# The linear-$Z$ correlation coefficient of PBE and acGGA: margin comments on a wrong limit

**1. On what is sought.** For a neutral atom of nuclear charge $Z$, the coefficients $A$ and $B$ are defined by

$$E_c=-AZ\ln Z+BZ+o(Z),\qquad Z\to\infty .$$

Comment 4 is a **wrong** calculation of $B$, which the later comments expose and mend. We use Hartree atomic units and evaluate each functional on a spin-unpolarised Thomas–Fermi density $n$. Averages per electron are written $\langle g\rangle=Z^{-1}\int n\,g\,d^3r$.

**2. On the two reduced gradients.** With $r_s=(3/4\pi n)^{1/3}$, $k_F=(3\pi^2n)^{1/3}$ and $k_s^2=4k_F/\pi$, define

$$s=\frac{|\nabla n|}{2k_Fn},\qquad t=\frac{|\nabla n|}{2k_sn},\qquad\text{so that}\quad t^2=\frac{\kappa s^2}{r_s},\quad \kappa=\frac{\pi}{4}\left(\frac{9\pi}{4}\right)^{1/3}.$$

As $r_s\to0$, a nonzero $s$ and a finite $t$ cannot both stay fixed.

For the local density approximation (LDA) we assume the interpolation

$$\varepsilon_{\rm LDA}=-c_0\ln\left(1+\frac{r_0}{r_s}\right),\qquad c_0=\frac{1-\ln2}{\pi^2},\quad r_0=e^{c_1/c_0},$$

with an assumed $c_1$ = 0.0466. Its high-density form is $c_0\ln r_s-c_1$. The Perdew–Burke–Ernzerhof (PBE) form is $E_c=Z\langle\varepsilon_{\rm LDA}+H\rangle$, with

$$H=c_0\ln\left[1+z\,\frac{1+v}{1+v+v^2}\right],\qquad z=\frac{\beta t^2}{c_0},\qquad v=\frac{z}{e^{-\varepsilon_{\rm LDA}/c_0}-1}.\tag{1}$$

We assume $\beta$ = 0.0667. For our interpolation, $v=zr_s/r_0=\chi s^2$, where $\chi=\beta\kappa/(c_0r_0)$ = 0.722. Thus $z$ measures $t^2$ and $v$ measures $s^2$.

**3. On the atom.** In terms of the screening function $\Phi(x)$,

$$n=\frac{Z^2}{4\pi a^3}\left(\frac{\Phi}{x}\right)^{3/2},\qquad r=aZ^{-1/3}x,\qquad a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}.$$

Averages carry the weight $x^{1/2}\Phi^{3/2}dx$, and substitution into the definitions gives

$$r_s=Z^{-2/3}\rho,\qquad \rho=3^{1/3}a\sqrt{\frac{x}{\Phi}},\qquad t^2=\frac38\sqrt{\frac{x}{\Phi}}\left(\frac1x-\frac{\Phi'}{\Phi}\right)^2.\tag{2}$$

At fixed $x$, therefore, $t$ is independent of $Z$, while $r_s$ and $s^2$ fall as $Z^{-2/3}$.

We assume the parametrisation

$$\Phi=\left[1+(x/x_0)^\lambda\right]^{-3/\lambda},\qquad x_0^3=144 .$$

It has $\Phi(0)=1$ and the tail $144/x^3$, which solves the Thomas–Fermi equation $\Phi''=\Phi^{3/2}/x^{1/2}$. The numbers below belong to this model. Put $p=3/(2\lambda)$ and $u/(1-u)=(x/x_0)^\lambda$. Then $\Phi=(1-u)^{2p}$ and $-x\Phi'/\Phi=3u$, so

$$\langle g\rangle=8p\int_0^1u^{p-1}(1-u)^{2p-1}g\,du,\qquad t^2=\frac{(1+3u)^2}{32\,u^p},\qquad \rho=\frac{36^{1/3}a\,u^{p/3}}{(1-u)^{4p/3}}.\tag{3}$$

Neutrality, $\langle1\rangle=8p\,\Gamma(p)\Gamma(2p)/\Gamma(3p)=1$, fixes $p$ = 1.867, or $\lambda$ = 0.8035.

Averaging $c_0\ln r_s-c_1$ gives $A=2c_0/3$ = 0.0207 and $B_{\rm LDA}=c_0\langle\ln\rho\rangle-c_1$. With the digamma function $\psi$, we have $\langle\ln u\rangle=\psi(p)-\psi(3p)$ and $\langle\ln(1-u)\rangle=\psi(2p)-\psi(3p)$. Hence

$$B_{\rm LDA}=c_0\ln(36^{1/3}a)+\frac{c_0p}{3}\left[\psi(p)-4\psi(2p)+3\psi(3p)\right]-c_1,$$

which equals -0.0033.

**4. The wrong attempt.** "Since $r_s\to0$ at each $x$, replace $H$ by its high-density limit at fixed $s$. There $v$ is constant and $z=vr_0/r_s$ diverges, so

$$H\simeq-c_0\ln r_s+c_1+c_0\ln\frac{v+v^2}{1+v+v^2}.$$

The first two terms cancel the LDA energy, leaving

$$\varepsilon_{\rm LDA}+H\to-c_0\ln\left[1+\frac{1}{v+v^2}\right].\tag{W1}$$

Now insert the atom's $v\propto Z^{-2/3}$. For small $v$ the right side becomes $c_0\ln v=c_0\ln r_s-c_1+c_0\ln z$. Thus $A=2c_0/3$ again, and

$$B-B_{\rm LDA}=c_0\left\langle\ln\frac{\beta t^2}{c_0}\right\rangle\qquad\text{(wrong)}.\tag{W2}$$

With (3) this difference is 0.0321, so $B$ = 0.0288."

**5. The symptom.** Switch off the gradient correction. At $\beta=0$, equation (1) gives $H=0$ for every $Z$, so $B-B_{\rm LDA}$ must vanish. Instead, (W2) tends to $-\infty$ as $\beta\to0$, although (1) makes $H$ non-negative.

A second symptom appears at the assumed $\beta$. The factor $(1+v)/(1+v+v^2)$ has the derivative $-v(2+v)/(1+v+v^2)^2$, which is negative. Since $v$ falls with $Z$ while $z$ stays fixed, $\langle H\rangle$ rises with $Z$ and approaches its limit from below. Integrating the full expression (1) gives:

| $Z$ | $\langle H\rangle$ (hartree) |
|---|---|
| 10 | 0.0387 |
| 100 | 0.0424 |
| 10000 | 0.0430 |

At $Z$ = 100 the average already exceeds the supposed limit 0.0321.

Two other checks miss the slip. The coefficient $A$ comes out right, because $\ln s^2$ brings back the $\ln Z$ that was removed with $\ln r_s$. The integrand of (W2) is also positive throughout this atom: for $p>3/2$, the $t^2$ of (3) decreases monotonically to $1/2$ at $u=1$, so $z\ge\beta/(2c_0)$ = 1.07, which exceeds 1.

**6. The faulty line.** It is (W1). Define $\eta=e^{\varepsilon_{\rm LDA}/c_0}=r_s/(r_s+r_0)$. Using $\eta z=(1-\eta)v$ in (1) gives the identity

$$\varepsilon_{\rm LDA}+H=c_0\ln\frac{\eta+v+v^2}{1+v+v^2}.\tag{4}$$

Line (W1) is (4) with $\eta$ dropped against $v$. That step is valid under the uniform scaling $n(\mathbf r)\to\zeta^3n(\zeta\mathbf r)$ with $\zeta\to\infty$. There the electron number and $s$ stay fixed, $\eta\to0$ and $t^2$ grows as $\zeta$.

In the Thomas–Fermi atom, $\eta$ and $v$ vanish together. Their ratio tends to

$$\frac{\eta}{v}\to\frac1z=\frac{c_0}{\beta t^2},$$

which is independent of $Z$ and reaches 0.93 in the outer part of the model atom. Increasing $Z$ does not make the discarded term small compared with the retained one.

**7. The mended derivation.** Hold $x$, and hence $t$, fixed. Then $v\to0$ at constant $z$, and (1) gives

$$H\to c_0\ln\left(1+\frac{\beta t^2}{c_0}\right).$$

This limit contains no $\ln r_s$, so the LDA logarithm survives and $A$ is unchanged.

To take the limit under the integral, note that $0\le H\le c_0\ln(1+z)$ for every $Z$. The bound grows as $-c_0p\ln u$ near the nucleus and is integrable with the weight in (3). Dominated convergence then gives

$$\boxed{B_{\rm PBE}-B_{\rm LDA}=\frac1Z\int n\,c_0\ln\left(1+\frac{\beta t^2}{c_0}\right)d^3r}\tag{5}$$

The right side is independent of $Z$, non-negative, and zero at $\beta=0$. In the model it equals 0.0431, the value that the table approaches, and $B_{\rm PBE}$ = 0.0398.

**8. On acGGA.** Equation (5) samples $H$ at finite $t$, so $B$ can be changed without changing the small-$t$ coefficient $\beta$. The asymptotically corrected generalised gradient approximation (acGGA) makes the replacement

$$t^2\to t^2P(t),\qquad P(t)=\frac{1+t/\tau}{1+ct/\tau}$$

in (1). We assume $\tau$ = 4.5 and $c$ = 1.47. At small $t$,

$$H=\beta t^2-\frac{\beta(c-1)}{\tau}\,t^3+O(t^4),$$

so $\beta$ is kept. Because $P$ is bounded and independent of $Z$, the argument of comment 7 carries over:

$$B_{\rm acGGA}-B_{\rm LDA}=c_0\langle\ln(1+zP)\rangle.\tag{6}$$

For $c>1$ and $t>0$ we have $1/c<P<1$, and therefore $(1+z)/c<1+zP<1+z$. The replacement thus lowers $B$, by less than $c_0\ln c$. In the model the decrease is 0.0021, giving $B_{\rm acGGA}$ = 0.0376.

**9. On the size of the error.** Subtracting (W2) from (5) gives

$$B_{\rm PBE}-B_{\rm wrong}=c_0\left\langle\ln\left(1+\frac{c_0}{\beta t^2}\right)\right\rangle>0 .$$

The same slip in acGGA gives this expression with $t^2P$ in place of $t^2$. In hartree:

| Functional | $B$, fixed-$t$ limit | $B$, with the slip | Deficit |
|---|---|---|---|
| PBE | 0.0398 | 0.0288 | 0.0110 |
| acGGA | 0.0376 | 0.0259 | 0.0118 |

For PBE the slip makes $B$ too small by 28%, so the large-$Z$ correlation energy of the model atom is too negative by 0.30 eV per electron. The deficit is 5.1 times the whole acGGA correction. It also puts the wrong PBE value below $B_{\rm acGGA}$. Anyone tuning $c$ towards $B_{\rm acGGA}$ from (W2) would conclude that PBE's coefficient must be raised, whereas (5) and (6) show that it must be lowered.

The difference $B-B_{\rm LDA}$ of the model atom is plotted against $\beta$ for PBE, for acGGA with $\tau$ = 4.5 and $c$ = 1.47, and for the wrong result (W2). The two fixed-$t$ limits stay positive and vanish as $\beta\to0$, whereas (W2) turns negative below $\beta$ = 0.024 and diverges logarithmically. Over the whole range shown, including the assumed $\beta$ = 0.0667, the acGGA curve lies below the correct PBE curve but above the wrong one.

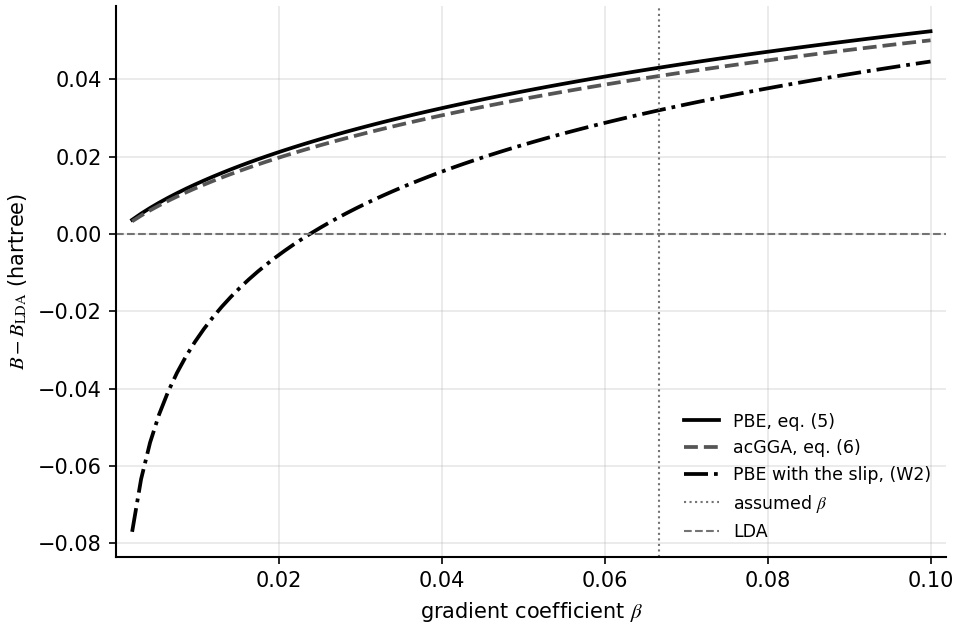

